# Overlap of two Fermi-sea determinants: Anderson orthogonality

I want the overlap between the ground states of a Fermi gas with and without one local scatterer, as a function of the size of the system. I first derive a general upper bound, then evaluate the overlap itself for a zero-range s-wave scatterer.

## 1. Premises

1. The electrons are independent and nonrelativistic, with energies $\hbar^2k^2/2m_e$. They are confined to a sphere of radius $R$ with a hard wall.

2. The scatterer is static, independent of spin and of zero range, and it sits at the centre. It leaves the orbitals with $\ell\ge1$ unchanged. For an s orbital $u(r)/(\sqrt{4\pi}\,r)$ the radial equation is $-u''=k^2u$ with $u(R)=0$. The condition at the origin is $u(0)=0$ without the scatterer and $u(0)=b\,u'(0)$ with it, where $b>0$ is a length. Both are self-adjoint Sturm–Liouville problems, so each has a complete orthonormal set of real eigenfunctions.

3. Without the scatterer, every orbital with $k\le k_F=N\pi/R$ is filled with both spins. Thus $N$ is the number of occupied **s orbitals per spin**.

4. The large-system limit is $N\to\infty$ at fixed $k_F$ and $b$. By $O(1)$ I mean a quantity that stays bounded in this limit.

A tilde marks a quantity in the presence of the scatterer, and a prime marks a derivative. The index $j\le N$ labels occupied orbitals, $a>N$ labels empty ones, and $n,m$ label either kind.

## 2. The overlap and its upper bound

Let $\{\phi_n\}$ and $\{\tilde\phi_m\}$ be two complete orthonormal sets, with $S_{nm}=\langle\phi_n|\tilde\phi_m\rangle$. I build the normalised Slater determinants $\Psi$ and $\tilde\Psi$ from the first $N$ members of each. Expanding both in permutations $\mu,\nu$ gives

$$
\langle\Psi|\tilde\Psi\rangle=\frac1{N!}\sum_{\mu,\nu}\operatorname{sgn}\mu\,\operatorname{sgn}\nu\prod_{j=1}^N S_{\mu(j)\nu(j)}=\det S ,
$$

where $S$ is the $N\times N$ occupied block. The last step holds because, for each of the $N!$ choices of $\mu$, the sum over $\nu$ gives the same determinant. I write $P_N=|\det S|^2$.

Let $C$ be the block with entries $S_{ja}$, which connects the occupied orbitals to the empty perturbed ones. Completeness of the $\tilde\phi_m$ gives

$$
SS^\dagger+CC^\dagger=\mathbb 1 .
$$

Both terms are positive semidefinite, so the eigenvalues $\lambda_j$ of $CC^\dagger$ lie in $[0,1]$, and those of $SS^\dagger$ are $1-\lambda_j$. With $1-\lambda\le e^{-\lambda}$ I obtain

$$
P_N=\prod_{j=1}^N(1-\lambda_j)\le e^{-\Lambda_N},\qquad
\Lambda_N=\sum_{j\le N<a}|S_{ja}|^2=N-\operatorname{tr}SS^\dagger . \tag{1}
$$

This inequality uses nothing about the scatterer. The two determinants become orthogonal whenever $\Lambda_N$ diverges.

For the gas of Section 1, the overlap matrix is block diagonal in spin and angular momentum, and the blocks with $\ell\ge1$ are unit matrices. From here on, $P_N$ refers to the s block of one spin. The squared overlap of the whole gas is then $P_N^2$.

## 3. Levels and orbital overlaps

The unperturbed radial functions are $u_n=\sqrt{2/R}\,\sin k_nr$, with $k_n=n\pi/R$.

The perturbed problem has no level with $k^2\le0$, because an integration by parts gives

$$
k^2\int_0^R u^2\,dr=\int_0^R u'^2\,dr+\frac{u(0)^2}{b}>0 .
$$

Its solutions are therefore proportional to $\sin(kr+\delta)$. The condition at the origin fixes the phase shift,

$$
\delta(k)=\arctan kb,\qquad 0<\delta<\pi/2 .
$$

The wall requires $kR+\delta(k)=m\pi$. The left side rises monotonically from zero, so there is one root for each $m\ge1$:

$$
\tilde k_m=\frac{\pi}{R}(m-d_m),\qquad
\pi d_m=\arctan\frac{k_Fb\,(m-d_m)}{N},\qquad 0<d_m<\tfrac12 . \tag{2}
$$

It follows that $\tilde k_N<k_F<\tilde k_{N+1}$. The perturbed ground state with the same number of electrons thus occupies the first $N$ s orbitals and the same orbitals with $\ell\ge1$. I define $\delta_F=\delta(k_F)$ and $d_F=\delta_F/\pi$.

For the overlaps, take two solutions $w_1,w_2$ of $w''=-zw$, with $z=z_1$ and $z=z_2$, that vanish at $R$. Integrating $(w_1w_2'-w_1'w_2)'=(z_1-z_2)w_1w_2$ gives

$$
(z_1-z_2)\int_0^R w_1w_2\,dr=w_1'(0)\,w_2(0)-w_1(0)\,w_2'(0). \tag{3}
$$

For $w_1=\sin k_nr$ and $w_2=\sin(\tilde k_mr+\pi d_m)$, the right side is $k_n\sin\pi d_m$. Direct integration gives the squared norm of $w_2$ as $R/2+\sin(2\pi d_m)/(4\tilde k_m)$. After normalising both functions I have

$$
S_{nm}=\frac{2n\sin\pi d_m}{\pi\,[\,n^2-(m-d_m)^2\,]}
\left[1+\frac{\sin2\pi d_m}{2\pi(m-d_m)}\right]^{-1/2}. \tag{4}
$$

## 4. The Cauchy determinant

Put $x_n=k_n^2$ and $y_m=\tilde k_m^2$. Equation (4) has the form $S_{nm}=p_nq_m/(x_n-y_m)$, with one factor $p_n$ for each row and one factor $q_m$ for each column. These factors come out of the determinant, and what remains is given by Cauchy's identity:

$$
\det\left[\frac1{x_n-y_m}\right]
=\frac{\prod_{n<m}(x_m-x_n)(y_n-y_m)}{\prod_{n,m}(x_n-y_m)} .
$$

The factors with $n=m$ in the denominator combine with $p_nq_n$ to give $S_{nn}$. I group the others in pairs $(n,m)$ and $(m,n)$, which gives

$$
\det S=\prod_{n\le N}S_{nn}\prod_{n<m\le N}Q_{nm}^{-1},\qquad
Q_{nm}=\frac{(y_m-x_n)(x_m-y_n)}{(x_m-x_n)(y_m-y_n)}=Q_{mn}. \tag{5}
$$

Next I express the diagonal elements through the same $Q_{nm}$. Take the solution $w_z(r)=\sin[\sqrt z\,(R-r)]/\sqrt z$, which vanishes at the wall, and define

$$
f(z)=w_z(0)=\frac{\sin\sqrt z R}{\sqrt z},\qquad
g(z)=w_z(0)-b\,w_z'(0)=f(z)+b\cos\sqrt zR .
$$

The zeros of $f$ are the $x_n$, and the zeros of $g$ are the $y_m$. Since $w_z'(0)=(f-g)/b$, equation (3) becomes

$$
\int_0^R w_{z_1}w_{z_2}\,dr=\frac{f(z_1)g(z_2)-g(z_1)f(z_2)}{b\,(z_1-z_2)} .
$$

At $z_1=x_n$ and $z_2=y_n$ this equals $-g(x_n)f(y_n)/[b(x_n-y_n)]$. The limit $z_1\to z_2$ gives the squared norms, $f'(x_n)g(x_n)/b$ at $x_n$ and $-g'(y_n)f(y_n)/b$ at $y_n$. These norms are nonzero, so all the zeros are simple. Dividing the squared overlap by the two squared norms gives

$$
S_{nn}^2=-\frac{g(x_n)\,f(y_n)}{(x_n-y_n)^2\,f'(x_n)\,g'(y_n)} . \tag{6}
$$

Both $f$ and $g$ are entire functions of order $1/2$ and are nonzero at $z=0$. Hadamard's factorisation theorem therefore gives

$$
f(z)=f(0)\prod_{m\ge1}\Big(1-\frac z{x_m}\Big),\qquad
g(z)=g(0)\prod_{m\ge1}\Big(1-\frac z{y_m}\Big).
$$

When I insert these products in (6), the constants $f(0)$ and $g(0)$ cancel. The factors with $m=n$ give $-(x_n-y_n)^2$, which cancels the prefactor, and each other $m$ gives $Q_{nm}$. Hence

$$
S_{nn}^2=\prod_{m\ne n}Q_{nm},
$$

where $m$ runs over all levels, occupied and empty.

In the square of (5), each pair of occupied levels now appears twice through the diagonal elements and twice with exponent $-1$. These pairs cancel, and the pairs with one occupied and one empty level remain:

$$
P_N=\prod_{j\le N<a}Q_{ja}. \tag{7}
$$

The overlap is thus determined by the two spectra.

## 5. The power law

Write $s=a-j$ and $\sigma=a+j$. By (2), each difference of squares in $Q_{ja}$ factorises:

$$
Q_{ja}=\frac{(s-d_a)(s+d_j)}{s\,(s+d_j-d_a)}\cdot
\frac{(\sigma-d_a)(\sigma-d_j)}{\sigma\,(\sigma-d_j-d_a)}=(1-t)(1+v),
$$

$$
t=\frac{d_jd_a}{s\,(s+d_j-d_a)},\qquad
v=\frac{d_jd_a}{\sigma\,(\sigma-d_j-d_a)} .
$$

The number of pairs with $j\le N<a$ and a given $s$ is $\min(s,N)$. I reduce $\ln P_N=\sum\ln Q_{ja}$ in four steps, using $0<d_m<1/2$ to bound the error of each.

**(a) Dropping the factor $1+v$.** I have $0<\ln(1+v)<1/[4\sigma(\sigma-1)]$. The sum of this bound over $a>N$ telescopes to $1/[4(N+j)]$. The sum over the $N$ values of $j$ is then less than $1/4$.

**(b) Expanding the logarithm.** Since $s+d_j-d_a>s/2$, I have $0<t<1/(2s^2)\le1/2$. In this range $|\ln(1-t)+t|\le t^2<1/(4s^4)$. Also,

$$
\left|t-\frac{d_jd_a}{s^2}\right|=\frac{d_jd_a\,|d_j-d_a|}{s^2(s+d_j-d_a)}<\frac1{4s^3}.
$$

Replacing $\ln(1-t)$ by $-d_jd_a/s^2$ therefore costs less than $1/(2s^3)$ per pair. With at most $s$ pairs for each $s$, the total error is less than $\sum_{s\ge1}1/(2s^2)=\pi^2/12$.

**(c) Dropping the pairs with $s>N$.** There are $N$ pairs for each such $s$, and together they contribute less than $N\sum_{s>N}1/(4s^2)<1/4$.

**(d) Moving the phase shifts to the Fermi level.** The function $\delta(k)$ is concave and $\delta(0)=0$. The steepest chord through the point $k_F$ is therefore the one from the origin, so

$$
|\delta(k)-\delta_F|\le\delta_F\,\frac{|k-k_F|}{k_F}.
$$

Both $\tilde k_j$ and $\tilde k_a$ lie within $s\pi/R=k_Fs/N$ of $k_F$. Thus $d_j$ and $d_a$ each differ from $d_F$ by less than $s/(2N)$, and

$$
|d_jd_a-d_F^2|\le d_a|d_j-d_F|+d_F|d_a-d_F|<\frac{s}{2N}.
$$

Each $s\le N$ has $s$ pairs of weight $1/s^2$. Replacing $d_jd_a$ by $d_F^2$ therefore costs less than $\sum_{s=1}^N1/(2N)=1/2$.

What remains is $-d_F^2\sum_{s=1}^N1/s$. The harmonic sum lies between $\ln N$ and $\ln N+1$, so replacing it by $\ln N$ costs less than $1/4$. Adding the five errors, I find for every $N\ge1$ and every $b>0$

$$
\left|\,\ln P_N+\Big(\frac{\delta_F}{\pi}\Big)^2\ln N\,\right|<\frac54+\frac{\pi^2}{12}.
$$

Under the premises of Section 1, the squared overlap per spin channel is therefore

$$
\boxed{\,|\langle\Psi|\tilde\Psi\rangle|^2=P_N\asymp N^{-(\delta_F/\pi)^2}\,} \tag{8}
$$

where $\asymp$ means that the ratio of the two sides stays between two positive constants. The exponent depends on the scatterer through its phase shift at the Fermi level. The phase shifts at other energies affect the bounded prefactor.

For both spins the exponent doubles. By Weyl's law, the total number of electrons is, to leading order in $N$,

$$
N_e=\frac{k_F^3}{3\pi^2}\cdot\frac{4\pi R^3}{3}=\frac{4\pi^2}{9}N^3 .
$$

The squared overlap of the whole gas is then

$$
P_N^2\asymp R^{-2(\delta_F/\pi)^2}\asymp N_e^{-\frac23(\delta_F/\pi)^2}. \tag{9}
$$

## 6. The exponent given by the bound

To compare (8) with (1), I write the square of (4) as

$$
S_{ja}^2=\frac{\sin^2\pi d_a}{\pi^2(s-d_a)^2}
\left(1-\frac{s-d_a}{\sigma-d_a}\right)^2
\left[1+\frac{\sin2\pi d_a}{2\pi(a-d_a)}\right]^{-1}.
$$

Each term is less than $4/(\pi^2s^2)$, so the pairs with $s>N$ contribute $O(1)$, as in step (c).

For $s\le N$, the second factor is $1+O(s/N)$ because $\sigma-d_a>N$, and the third is $1+O(1/N)$. In the first factor, $\sin^2\pi d_a=\sin^2\delta_F+O(s/N)$ and $(s-d_a)^{-2}=s^{-2}+O(s^{-3})$. These corrections sum to $O(1)$, as in steps (b) and (d). The harmonic sum again remains, and

$$
\Lambda_N=\frac{\sin^2\delta_F}{\pi^2}\ln N+O(1). \tag{10}
$$

The bound (1) thus suffices to prove orthogonality. Since $\sin\delta_F<\delta_F$, it decays with a smaller exponent than $P_N$ does. The ratio of the two exponents tends to 1 as $\delta_F\to0$.

The two exponents run together for a weak scatterer and separate as it grows stronger: that of $P_N$ rises towards $1/4$, while that of the bound levels off at $1/\pi^2$. I plot both for one spin channel against $k_Fb$, which alone fixes them through $\delta_F=\arctan k_Fb$. The vertical line marks $k_Fb$ = 1.92, the value in the sodium model of Section 7.

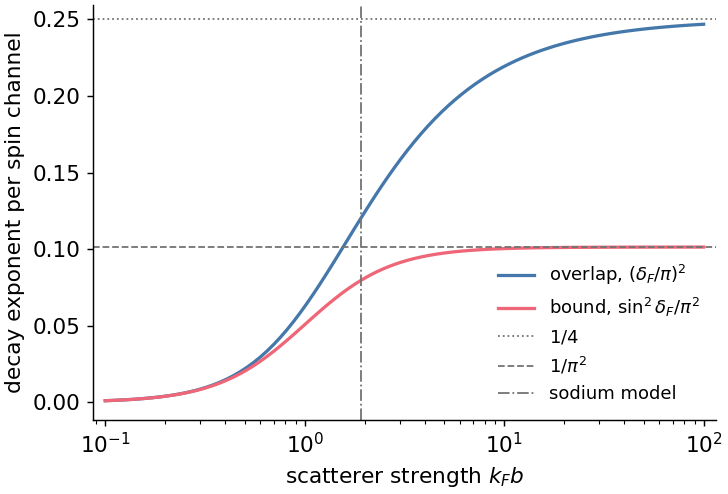

## 7. Illustration: a model of the Na 2p core hole

I model the conduction electrons of sodium by the gas of Section 1. I assume that the removal of a 2p electron switches the scatterer on suddenly, with the other core orbitals frozen and the hole treated as static, spherical and independent of spin. The conduction electrons are then still in their old ground state just after the ionisation, and $P_N^2$ is the probability of finding them in the new one.

I assume a density parameter $r_s$ of 4 Bohr radii, where $r_s$ is the radius of the sphere that holds one electron on average. I also assume a length $b$ of 4 Bohr radii. All the numbers below belong to this model.

The Fermi wave number $k_F=(9\pi/4)^{1/3}/r_s$ is 9.07 nm⁻¹. This gives $k_Fb$ = 1.92 and $\delta_F$ = 1.09 rad. The exponent in (8) is $(\delta_F/\pi)^2$ = 0.120, and the coefficient in (10) is $\sin^2\delta_F/\pi^2$ = 0.0797.

For each $N$ I solve (2) by iteration, fill the matrix (4), and evaluate its determinant and the trace in (1).

| $N$ | $R$ (nm) | $P_N$ | bound $e^{-\Lambda_N}$ | $N^{(\delta_F/\pi)^2}P_N$ | $P_N^2$ |
|---|---|---|---|---|---|
| 5 | 1.73 | 0.727 | 0.760 | 0.882 | 0.528 |
| 10 | 3.46 | 0.675 | 0.720 | 0.891 | 0.456 |
| 20 | 6.93 | 0.625 | 0.682 | 0.897 | 0.391 |
| 40 | 13.9 | 0.577 | 0.645 | 0.900 | 0.333 |

Every row satisfies (1). Between the last two rows the local exponent $\ln(P_{20}/P_{40})/\ln2$ is 0.115, against the asymptotic value 0.120. The corresponding slope of the bound, $(\Lambda_{40}-\Lambda_{20})/\ln2$, is 0.0795, against the asymptotic value 0.0797.

The largest sphere holds about 2.8 × 10⁵ electrons, and the probability that the core hole leaves them unexcited is 0.333. By (9), this probability tends to zero as $R^{-\gamma}$ when the sphere grows, with $\gamma=2(\delta_F/\pi)^2$ = 0.241.